# Light-driven Cu transfer across a p–n junction: limits and scaling

## Model

Equal metal electrodes contact the p and n sides and share an electrolyte of resistance $R$. Premises: one redox couple, fixed ion concentrations, ohmic contacts, photocurrent $I_L$ proportional to light intensity. With $V_T=kT/e$, saturation current $I_s$ and ideality factor $m$,

$$I=I_L-I_s\left[\exp(V/mV_T)-1\right].$$

Light drives the p side positive: metal dissolves there and deposits on the n side.

At overpotential $\eta$ an electrode passes the anodic current $I_0[\exp(\eta/b_a)-\exp(-\eta/b_c)]$, with exchange current $I_0$ and **natural-logarithm** Tafel slopes $b_a,b_c$. The equilibrium potentials cancel, so $V=\eta_a-\eta_c+IR$.

## Dimensionless groups

Eight quantities in two dimensions (current, voltage) leave, besides $m$, six groups: $b_a/V_T$, $b_c/V_T$ and

$$i=\frac{I}{I_0},\quad L=\frac{I_L}{I_s},\quad s=\frac{I_0}{I_s},\quad r=\frac{I_0R}{V_T}.$$

For $I_0\ll I\ll I_L$, $L\gg1$ and $IR\ll b_a+b_c$, the cell needs $V=(b_a+b_c)\ln i$ and the junction supplies $V=mV_T\ln L$. Hence

$$\boxed{I=I_0\left(\frac{I_L}{I_s}\right)^{\nu},\qquad \nu=\frac{mkT}{e(b_a+b_c)}}$$

From here take $m=1$ and symmetric one-electron kinetics, $b_a=b_c=2V_T$, so $\nu=1/4$. Each electrode obeys $i=2\sinh(|\eta|/2V_T)$, giving

$$L=si+\exp\left[4\,\mathrm{arsinh}(i/2)+ri\right]-1.\tag{1}$$

The right side rises monotonically from zero: the solution is unique.

## Regimes

**Linear**, $(2+r)i\ll1$. Expand (1) to second order and invert:

$$i\simeq\frac{L}{s+2+r}\left[1-\frac{(2+r)^2L}{2(s+2+r)^2}\right].$$

**Photon-limited**, $s\ll L\ll s^{4/3}$, $ri\ll1$. Now $L\simeq si+i^4$; iterating from $i=L/s$,

$$I\simeq I_L\left(1-L^3/s^4\right).$$

**Fourth-root.** Rewrite (1) as $i=y-1/y$ with $y=(1+L-si)^{1/4}\exp(-ri/4)$. Iterating from $i=L^{1/4}$,

$$i\simeq L^{1/4}(1+\delta),\qquad \delta=-\frac1{L^{1/2}}-\frac{s}{4L^{3/4}}-\frac{rL^{1/4}}4.$$

The terms are back reaction, junction loading and ohmic drop; each must be small.

**Ohmic**, $i\gg1$, $si\ll L$. Then $L\simeq i^4\exp(ri)$, solved by Lambert's function:

$$i=\frac4r\,W(x),\qquad x=\frac{rL^{1/4}}4.$$

The slope $d\ln i/d\ln L=1/(4+ri)$ halves at $ri=4$. For $x\gg1$, $i\simeq(4/r)(\ln x-\ln\ln x)$: logarithmic in light.

## Crossovers

For $r\ll1$ the asymptotes $L/(s+2)$ and $L^{1/4}$ meet at $L_\times$; the ohmic crossover $x=1$ defines $L_R$. The fourth-root window is

$$L_\times=(s+2)^{4/3}\ll L\ll L_R=(4/r)^4,$$

which requires $r(s+2)^{1/3}\ll4$.

Let $I_0$ scale with electrode area $A$, and $I_L,I_s$ with junction area $A_J$. To leading order $I/A$ is independent of both areas inside the window, and proportional to $A_J/A$ when photon-limited.

## Room light versus inspection light

Take a model Cu/Cu⁺ cell at 300 K. Assumed: $I_0$ = 1 pA, $I_s$ = 1 fA, $R$ = 10⁷ Ω, $A$ = 100 µm², atom density $n$ = 8 × 10²⁸ m⁻³, and the two photocurrents below. By Faraday's law the anode recedes at $u=I/(enA)$.

Then $s$ = 1000, $r$ = 3.87 × 10⁻⁴, $L_\times$ = 1.00 × 10⁴ and $L_R$ = 1.14 × 10¹⁶.

| | Filtered room light | Inspection light |
|---|---|---|
| $I_L$ (nA) | 1 | 10000 |
| $L$ | 1.00 × 10⁶ | 1.00 × 10¹⁰ |
| $L^{1/4}$ | 31.6 | 316 |
| $\delta$ (%) | −1.2 | −3.1 |
| $I$ from (1) (pA) | 31.2 | 307 |
| $u$ (nm/min) | 1.46 | 14.4 |

Both cases lie inside the window. The largest correction is junction loading in room light, ohmic drop in inspection light.

Solving (1) for $i$ over a wide range of $L$, at fixed $s$ = 1000 and $r$ = 3.87 × 10⁻⁴, shows the whole window, with the two cases marked on its fourth-root stretch. The current follows $L/(s+2)$ below $L_\times$, bends over to $L^{1/4}$, and falls below that line as $L$ approaches $L_R$, following the ohmic form $(4/r)W(x)$.

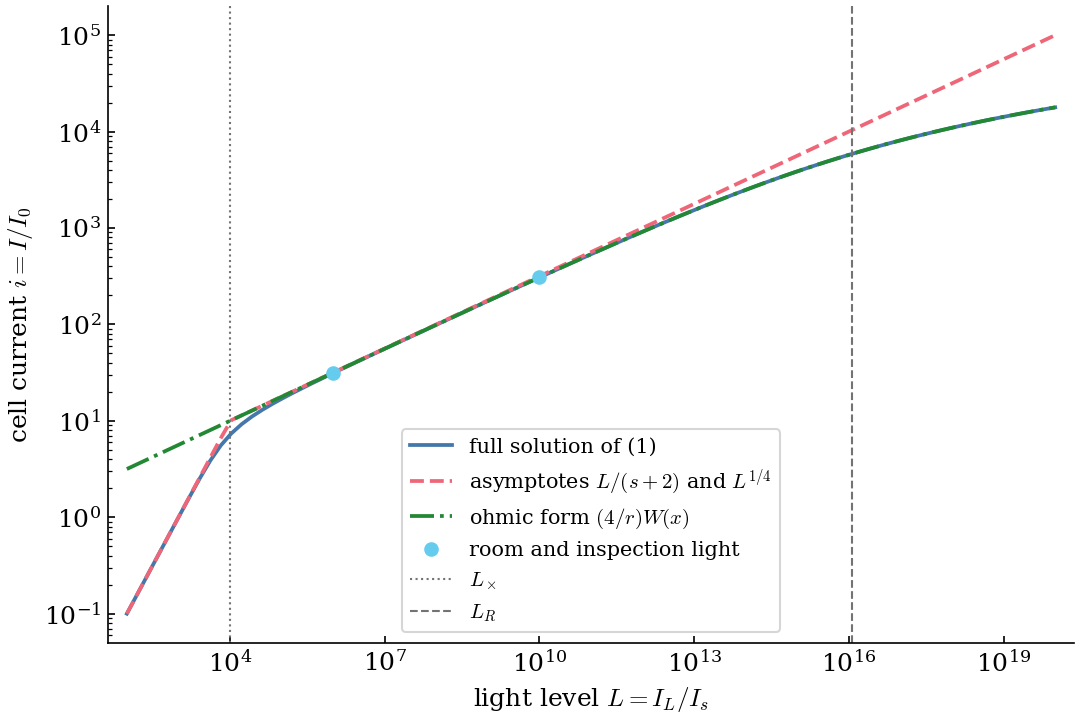

Dimming by a factor of 10000 slows the model's transfer by a factor of 9.82. Slowing it 100-fold from the inspection value requires, by (1), $I_L$ = 3.20 pA, below the crossover $I_sL_\times$ = 10.0 pA.